# Threshold voltage of the ideal long-channel gate stack: margin comments

For a p-type body, with source, drain and body at one potential, the threshold voltage is

$$V_T=V_{FB}+2\phi_F+\frac{\sqrt{4q\varepsilon_sN_A\phi_F}}{C_{ox}},\qquad \phi_F=\frac{kT}{q}\ln\frac{N_A}{n_i}.$$

Here $q>0$ is the elementary charge, $\varepsilon_s$ the permittivity of the semiconductor, $N_A$ the acceptor concentration, $n_i$ the intrinsic concentration, and $C_{ox}=\varepsilon_{ox}/t_{ox}$ the oxide capacitance per area. The comments below take the formula term by term.

## 1. "Ideal" and "long-channel"

These two words stand for the following premises.

- The potential under the gate varies with the depth $x$ alone. The semiconductor begins at $x=0$, and $x$ points into it.
- The oxide contains no charge and passes no current. The interfaces carry neither charge nor dipoles.
- The gate is a metal whose potential is uniform.
- The doping is uniform, all acceptors are ionised, and there are no donors.
- Electrons and holes obey Boltzmann statistics and share one Fermi level, since source, drain and body are at the same potential.
- The body is thick enough to be neutral and free of field at large depth.

The potential $\psi(x)$ is measured from the neutral body, so $\psi(\infty)=0$. Its surface value is $\psi_s=\psi(0)$. The field $\mathcal E=-d\psi/dx$ counts as positive when it points into the semiconductor.

## 2. "$V_{FB}$": why a work function enters a voltage

The gate voltage is a difference of Fermi levels, $qV_G=E_{F,\text{body}}-E_{F,\text{gate}}$. The electrostatic potential follows the local vacuum level, which lies above the Fermi level by the work function: $W_M$ in the gate and $W_S$ in the neutral body. A higher electrostatic potential means a lower vacuum level for electrons, so

$$\varphi_{\text{gate}}-\varphi_{\text{body}}=\frac{(E_{F,\text{body}}+W_S)-(E_{F,\text{gate}}+W_M)}{q}=V_G-\frac{W_M-W_S}{q}.$$

Without interface dipoles, this difference is the sum of the oxide drop $V_{ox}$ and the band bending $\psi_s$. With $V_{FB}=(W_M-W_S)/q$,

$$V_G=V_{FB}+\psi_s+V_{ox}.$$

## 3. "$1/C_{ox}$": what charge it multiplies

The oxide is free of charge, so its field is uniform and equals $V_{ox}/t_{ox}$. No charge sits at the interface, so the displacement is continuous: $\varepsilon_{ox}V_{ox}/t_{ox}=\varepsilon_s\mathcal E_s$, where $\mathcal E_s=\mathcal E(0)$. Hence

$$V_{ox}=\frac{\varepsilon_s\mathcal E_s}{C_{ox}}=-\frac{Q_s}{C_{ox}}.$$

By Gauss's law, $Q_s=-\varepsilon_s\mathcal E_s$ is the whole charge per area in the semiconductor. It includes acceptors, holes and electrons. The square root in $V_T$ must therefore account for all three.

## 4. "$\phi_F$": the neutral body first

Let $p_0$ and $n_0$ be the hole and electron concentrations in the neutral body. They obey

$$p_0n_0=n_i^2,\qquad p_0-n_0=N_A.$$

Write $p_0=n_ie^{u_B}$ and $n_0=n_ie^{-u_B}$. The second condition becomes $N_A=2n_i\sinh u_B$, so

$$\phi_B=\frac{kT}{q}u_B=\frac{kT}{q}\,\operatorname{arsinh}\frac{N_A}{2n_i}.$$

This is the distance, in volts, of the Fermi level below the intrinsic level. The logarithm $\phi_F$ results from setting $p_0=N_A$. The derivation keeps $\phi_B$ until comment 9, where the cost of the replacement is bounded.

## 5. "$\psi_s=2\phi_F$": what the condition says

With $v=q\psi/kT$, Boltzmann statistics gives $p=p_0e^{-v}$ and $n=n_0e^{v}$. At $\psi_s=2\phi_B$ the surface values are

$$n_s=n_0e^{2u_B}=p_0,\qquad p_s=p_0e^{-2u_B}=n_0.$$

The surface holds as many electrons per volume as the body holds holes, and the minority concentrations are exchanged as well. This defines threshold. The exchange of both concentrations is what simplifies the charge in comment 7.

## 6. The field at the surface, with mobile carriers kept

Poisson's equation reads

$$\varepsilon_s\frac{d^2\psi}{dx^2}=-\rho,\qquad \rho=q(p-n-N_A).$$

Multiply by $d\psi/dx$. The left side becomes the derivative of $\tfrac12\varepsilon_s(d\psi/dx)^2$. Integrate from $x=0$ to the neutral body, where the field vanishes:

$$\tfrac12\varepsilon_s\mathcal E_s^2=-\int_0^{\psi_s}\rho\,d\psi.$$

The exponentials integrate to

$$\tfrac12\varepsilon_s\mathcal E_s^2=kT\big[(p_s+n_s)-(p_0+n_0)\big]+qN_A\psi_s.\tag{A}$$

The bracket is the difference in carrier pressure between surface and body, divided by $kT$. The last term is the contribution of the fixed acceptors.

**Which root?** With $N_A=p_0-n_0$ and $v_s=q\psi_s/kT$, the right side of (A) equals

$$kT\big[p_0(e^{-v_s}+v_s-1)+n_0(e^{v_s}-v_s-1)\big].$$

Both round brackets are positive for $v_s\neq0$, because $e^z>1+z$ for $z\neq0$. The same integration started at any depth gives the same expression with the local $\psi$. The field therefore cannot vanish where $\psi\neq0$. If $\psi_s>0$ and $\psi$ rose with depth, it would have to go on rising and could not reach zero in the body. So $\psi$ falls with depth, and $\mathcal E_s>0$.

**Is the gate voltage unique?** The derivative of the right side of (A) with respect to $\psi_s$ is

$$q\big[p_0(1-e^{-v_s})+n_0(e^{v_s}-1)\big],$$

which is positive for $\psi_s>0$. Thus $\mathcal E_s$ grows with $\psi_s$, and so does $V_G=V_{FB}+\psi_s+\varepsilon_s\mathcal E_s/C_{ox}$. One gate voltage belongs to $\psi_s=2\phi_B$.

## 7. "$\sqrt{4q\varepsilon_sN_A\phi_F}$": the carrier terms cancel

Insert the threshold values $n_s=p_0$ and $p_s=n_0$ into (A). The sum $p_s+n_s$ equals $p_0+n_0$, so the bracket vanishes:

$$\tfrac12\varepsilon_s\mathcal E_s^2=2qN_A\phi_B.$$

With the positive root,

$$-Q_s=\varepsilon_s\mathcal E_s=\sqrt{4q\varepsilon_sN_A\phi_B}.$$

No carrier has been dropped to reach this. Comments 2 and 3 then give, under the premises of comment 1,

$$V_T=V_{FB}+2\phi_B+\frac{\sqrt{4q\varepsilon_sN_A\phi_B}}{C_{ox}}.\tag{B}$$

## 8. Why the depletion picture gives the same root

The depletion picture replaces the charge density by $-qN_A$ down to a depth $w$ and by zero below it. The field is then $qN_A(w-x)/\varepsilon_s$, and its integral is the band bending:

$$\psi_s=\frac{qN_Aw^2}{2\varepsilon_s}.$$

Setting $\psi_s=2\phi_B$ gives $w=\sqrt{4\varepsilon_s\phi_B/(qN_A)}$. The charge per area has the magnitude $qN_Aw=\sqrt{4q\varepsilon_sN_A\phi_B}$, as in comment 7.

Equation (A) shows why two different charge densities agree. The picture leaves out the hole term, which at threshold is

$$kT(p_s-p_0)=kT(n_0-p_0)=-kT\,N_A.$$

It also leaves out the electron term,

$$kT(n_s-n_0)=kT(p_0-n_0)=+kT\,N_A.$$

The two omissions cancel. Correcting for the gradual hole edge alone would replace $2\phi_B$ under the root by $2\phi_B-kT/q$ and would spoil the total charge. The root is thus the total charge at threshold, electrons included.

The charge per area $-Q_s$ is plotted against the band bending $\psi_s$ for silicon at 300 K, with a dielectric constant of 11.7 and the assumed concentrations $N_A=$ 10¹⁷ cm⁻³ and $n_i=$ 10¹⁰ cm⁻³. At the lower end of the range the full result runs close to the curve with the hole edge corrected alone, below the depletion picture. As the electrons gather it bends upward, and it crosses the depletion picture at $\psi_s=2\phi_B$.

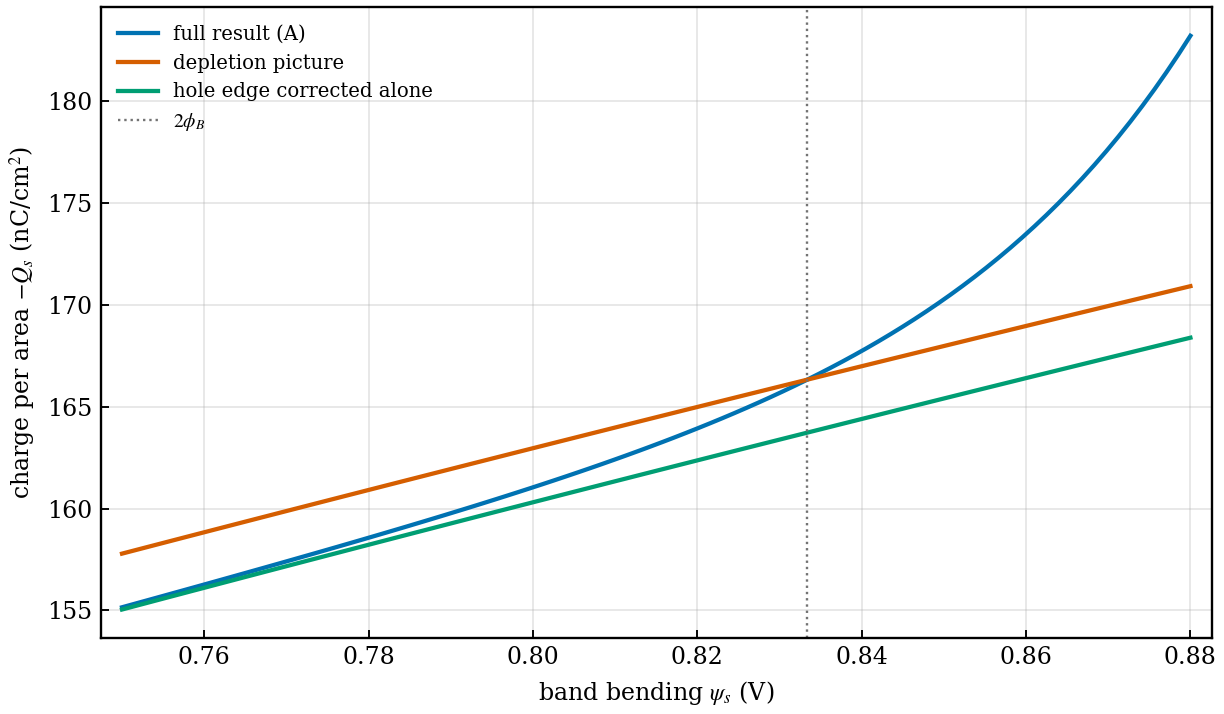

## 9. From $\phi_B$ to the logarithm

Let $r=n_i/N_A$. Writing the inverse hyperbolic sine as a logarithm gives

$$\phi_B-\phi_F=\frac{kT}{q}\ln\frac{1+\sqrt{1+4r^2}}{2}.$$

Since $\sqrt{1+4r^2}<1+2r^2$ and $\ln(1+r^2)<r^2$,

$$0<\phi_B-\phi_F<\frac{kT}{q}\,r^2.$$

The flat-band voltage contains the same quantity. Let $W_i$ be the energy from the intrinsic level up to the vacuum level. The Fermi level lies $q\phi_B$ lower, so $W_S=W_i+q\phi_B$ and

$$V_{FB}=-\frac{W_i-W_M}{q}-\phi_B.$$

Equation (B) then depends on $\phi_B$ through $\phi_B+\sqrt{4q\varepsilon_sN_A\phi_B}/C_{ox}$. The slope of this function decreases as $\phi_B$ grows. Replacing $\phi_B$ by $\phi_F$ throughout therefore lowers $V_T$ by less than

$$\delta=\frac{kT}{q}\,r^2\left(1+\frac{1}{C_{ox}}\sqrt{\frac{q\varepsilon_sN_A}{\phi_F}}\right).$$

With this replacement, (B) becomes the formula at the head of the page.

## 10. Heating: $V_{FB}$ moves too

For parabolic bands with fixed effective masses, the densities of states $N_c$ and $N_v$ both grow as $T^{3/2}$. From $n_i^2=N_cN_ve^{-E_g/kT}$ with a fixed gap $E_g$,

$$n_i(T)=n_i(T_1)\left(\frac{T}{T_1}\right)^{3/2}\exp\left[-\frac{E_g}{2k}\left(\frac1T-\frac1{T_1}\right)\right].$$

Differentiating $\phi_F=(kT/q)\ln(N_A/n_i)$ yields

$$\frac{d\phi_F}{dT}=-\frac1T\left(\frac{E_g}{2q}-\phi_F+\frac{3kT}{2q}\right).$$

If $\phi_F<E_g/2q$ at the start, $\phi_F$ falls on heating and the inequality persists.

Take $W_i-W_M$ and the permittivities as fixed. The term $-\phi_F$ in $V_{FB}$ then cancels half of the change in $2\phi_F$. With subscripts 1 and 2 for the two temperatures,

$$V_{T2}-V_{T1}=(\phi_{F2}-\phi_{F1})\left[1+\frac{\sqrt{4q\varepsilon_sN_A}}{C_{ox}\left(\sqrt{\phi_{F1}}+\sqrt{\phi_{F2}}\right)}\right].$$

The second term in the bracket comes from $\sqrt a-\sqrt b=(a-b)/(\sqrt a+\sqrt b)$.

## 11. Numbers: a silicon power device heated from 300 K to 425 K

The oxide is 50 nm thick. Silicon has a band gap of 1.12 eV (compiled value, Wing 2021) and a static dielectric constant of 11.7 (compiled value, Ioffe Institute), both at 300 K. The model assumes that both values also hold at 425 K.

The remaining parameters are assumed:

- relative permittivity of the oxide: 3.9
- acceptor concentration: 10¹⁷ cm⁻³
- intrinsic concentration at 300 K: 10¹⁰ cm⁻³
- work-function offset $W_i-W_M$: 0.5 eV at both temperatures

The capacitance is $C_{ox}=$ 69.1 nF/cm². The law of comment 10 raises $n_i$ to 9.86 × 10¹² cm⁻³ at 425 K. The terms of the threshold formula follow.

| Quantity | At 300 K | At 425 K |
|---|---:|---:|
| $\phi_F$ (V) | 0.417 | 0.338 |
| $V_{FB}$ (V) | -0.917 | -0.838 |
| $2\phi_F$ (V) | 0.833 | 0.676 |
| $V_{ox}$ (V) | 2.408 | 2.169 |
| $V_T$ (V) | 2.325 | 2.006 |

Heating lowers the model's threshold by 0.319 V. The oxide drop supplies 0.240 V of this, which is the larger part. The term $2\phi_F$ falls by 0.158 V, while the flat-band voltage rises by 0.079 V. Holding $V_{FB}$ at its initial value would overstate the fall of $V_T$ by that last amount.

At 425 K the bound of comment 9 is $\delta=$ 1.5 × 10⁻⁹ V, so replacing $\phi_B$ by $\phi_F$ leaves the tabulated digits of the model's threshold intact.